PARABOLIC BANDS AND THE ALLOY-SCATTERING MOBILITY OF A RANDOM SiGe LAYER

The alloy-limited mobility of a parabolic, isotropic valley scales as m^(−5/2) T^(−1/2) / [x(1−x)U²]. This guide drops one premise, the parabolic band, and derives the first correction. Cover the lines below each "Predict" until you have an answer.

Premises and conventions

The layer is Si(x)Ge(1−x), with x the silicon fraction. Each site holds Si with probability x, independently of all other sites. W is the volume per atom, U is the difference between the two site potentials, and each site acts as a contact scatterer of strength UW. The electrons are nondegenerate and sit in L valleys, and transitions between valleys are left out. Energy E is measured from the valley edge, wavevector k from the valley minimum, and e is the positive elementary charge. The density of states g(E) is per volume, per valley and per spin.

Step 1. The scattering rate

Let sᵢ be 1 on a Si site and 0 on a Ge site. The average potential shifts the band edge, and the fluctuation sᵢ − x scatters. Between plane-wave envelopes in a volume V, with wavevector change q, the matrix element is

M = (UW/V) Σᵢ (sᵢ − x) exp(−iq·Rᵢ).

Predict: what survives when |M|² is averaged over the disorder?

Cross terms between different sites vanish, because the sites are independent and each fluctuation has zero mean. Each of the V/W diagonal terms contributes the variance x(1−x). Hence

⟨|M|²⟩ = x(1−x) W U² / V.

Fermi's golden rule, summed over final states of the same spin in the same valley, gives

1/τ(E) = C g(E), with C = (2π/ħ) x(1−x) W U².

The averaged matrix element does not depend on direction, so the velocity after a collision averages to zero. The time τ is therefore also the momentum relaxation time. Nothing so far has used a parabolic band.

Step 2. Where the band shape enters

For Boltzmann statistics and an isotropic valley, the linearised Boltzmann equation gives

μ = (e / 3kT) × ∫ g v² τ exp(−E/kT) dE / ∫ g exp(−E/kT) dE,

where v is the speed at energy E, k in the product kT is Boltzmann's constant, and both integrals run from 0 to ∞.

Predict: insert τ = 1/(Cg). Which factor disappears from the numerator?

The density of states cancels there, whatever the dispersion:

μ = (e / 3kTC) × ∫ v² exp(−E/kT) dE / ∫ g exp(−E/kT) dE.

The band shape now enters in two places: through v² above and through g below. In a parabolic band,

v² = 2E/m and g₀(E) = (2m)^(3/2) √E / (4π²ħ³).

The upper integral is 2(kT)²/m. The lower one is (√π/2) kT g₀(kT). The parabolic mobility is therefore

μ₀ = [4 / (3√π)] × e τ_T / m, with τ_T = 1/[C g₀(kT)].

Since g₀(kT) varies as m^(3/2) T^(1/2), this reproduces the scaling stated at the start.

Step 3. Drop the parabolic premise

Replace the dispersion by

E(1 + αE) = ħ²k²/(2m), with α > 0.

Here m is the mass at the valley edge, and α has the unit of inverse energy. The dispersion is used for all E ≥ 0. The contact matrix element stays independent of k, so the correction derived here is that of the dispersion alone.

Predict: at a given energy, does the electron move faster or slower than in the parabolic band?

Differentiate both sides with respect to k. The left side gives (1 + 2αE) dE/dk and the right side gives ħ²k/m. With v = (1/ħ) dE/dk,

v = ħk / [m(1 + 2αE)],

v² = (2E/m) × (1 + αE) / (1 + 2αE)².

The last fraction is below 1 for E > 0, so the electron is slower.

The density of states follows from g = (k²/2π²) dk/dE:

g(E) = g₀(E) × √(1 + αE) × (1 + 2αE).

This is larger than g₀ for E > 0. A smaller numerator and a larger denominator both lower the mobility.

Step 4. One dimensionless parameter

Set u = E/kT and η = αkT. The ratio to the parabolic mobility, at equal m, T, x, W and U, becomes

μ/μ₀ = A(η) / B(η),

A(η) = ∫ u(1 + ηu)/(1 + 2ηu)² exp(−u) du,

B(η) = (2/√π) ∫ √[u(1 + ηu)] (1 + 2ηu) exp(−u) du,

with both integrals from 0 to ∞ and A(0) = B(0) = 1.

Predict: which of m, x, W and U does this ratio contain?

It contains none of them. At fixed α, the factors m^(−5/2) and 1/[x(1−x)U²] survive unchanged. The temperature law changes, because η contains T.

Step 5. The first correction

For 0 ≤ η ≤ 1, the η-derivative of each integrand is bounded by a polynomial in √u times exp(−u). The integrals may therefore be differentiated at η = 0 under the integral sign, which amounts to expanding the integrands to first order.

For the velocity integral,

u(1 + ηu)(1 − 4ηu) → u − 3ηu².

Since ∫ u² exp(−u) du = 2,

A = 1 − 6η + …

Predict: do the same for B before reading on. You need Γ(5/2)/Γ(3/2) = 3/2.

The two factors in the density of states contribute ηu/2 and 2ηu:

√u (1 + ηu/2)(1 + 2ηu) → √u (1 + 5ηu/2).

The thermal average of u with weight √u exp(−u) is 3/2, so

B = 1 + (15/4)η + …

Dividing the two expansions gives the result:

μ = μ₀ [1 − (39/4) αkT + …].

The coefficient is the sum of 6 from the slower electrons and 15/4 from the larger density of states.

A trap to check yourself against: suppose you correct the velocity but keep the parabolic g in both the scattering rate and the thermal weight. The g in the numerator still cancels, and you obtain 1 − 6η. The missing 15/4 comes from the normalising integral.

Step 6. Does an ellipsoidal L valley change the coefficient?

Let the valley have principal masses m₁, m₂ and m₃, with

E(1 + αE) = Σᵢ ħ²kᵢ²/(2mᵢ).

Predict: will the mass anisotropy alter the factor 39/4?

Rescale each component as kᵢ = √(mᵢ/m) κᵢ, where m is any reference mass. The energy surface becomes a sphere in κ, and the volume element gains a constant factor. On this sphere each term of the sum averages to E(1 + αE)/3, so

⟨vᵢ²⟩ = (2E/3mᵢ) × (1 + αE)/(1 + 2αE)².

The energy dependence is the same as before. The density of states also keeps its factor √(1 + αE)(1 + 2αE). Each principal component of the mobility is therefore multiplied by the same ratio A/B. The masses affect μ₀ and leave the relative correction alone, provided α is the same.

Step 7. The size in the germanium-rich layer

Take x = 0.05 and T = 300 K. The model uses an assumed nonparabolicity α = 0.3 eV⁻¹ for the L valleys. Then

η = αkT = 0.00776.

Predict: multiply by 39/4. Is the correction nearer to one part in a thousand or to one part in ten?

The first-order loss of mobility is 7.56 %. The parameter η is multiplied by nearly ten, which brings the loss nearer to one part in ten. Of this loss, 4.65 percentage points come from the velocity and 2.91 from the density of states.

Evaluating A and B numerically, without expanding them, gives

full ratio A/B = 0.9289,
first-order ratio = 0.9244.

The full loss is 7.11 %, slightly smaller than the first-order loss. These percentages belong to the model with the assumed α.

The full ratio A/B and the first-order line start together at η = 0, then separate as η grows, with the full ratio always the higher of the two. Both are plotted against η = αkT, the only parameter they contain, and the vertical line marks the layer's value η = 0.00776.

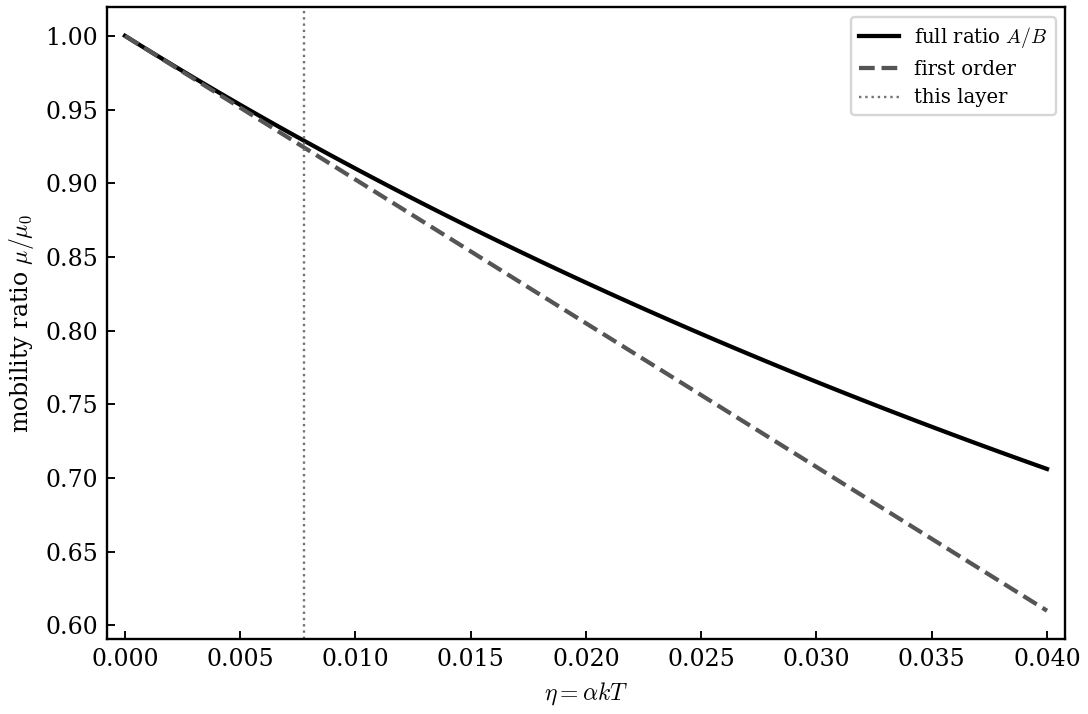

To put the loss on a mobility scale, assume an isotropic edge mass m = 0.2 mₑ, where mₑ is the free-electron mass, a volume per atom W = 0.022 nm³ and a site-potential difference U = 0.5 eV. The formulas of Steps 1 and 2 give

τ_T = 8.19 ps,
μ₀ = 5.42 × 10⁴ cm²/(V s).

With the full ratio A/B, the alloy-limited mobility becomes

μ = 5.03 × 10⁴ cm²/(V s).

Both values describe alloy scattering within one valley of this model. Changing U or m changes both by the same factor.

Step 8. Two consequences

First, consider the temperature exponent. Hold m, α, W and U fixed as T changes.

Predict: does the mobility fall faster or slower with temperature than T^(−1/2)?

Take the logarithmic derivative of the corrected mobility:

d ln μ / d ln T = −1/2 − (39/4)αkT + …

The fall is faster. At the stated temperature, the first-order local law is μ ∝ T^(−s) with s = 0.576.

Second, consider the site potential inferred from a mobility. Suppose the mobility of the nonparabolic model is interpreted with the parabolic formula, using the correct m, x, W and T. The fitted value U_fit must satisfy

1/U_fit² = (A/B)/U².

Predict: is U_fit too large or too small?

Because A/B is below 1, the fit gives too large a value:

U_fit = U/√(A/B) = U[1 + (39/8)αkT + …].

For the assumed U = 0.5 eV, the full ratio gives U_fit = 0.519 eV. The parabolic formula has assigned to the disorder a loss of mobility that belongs to the band shape.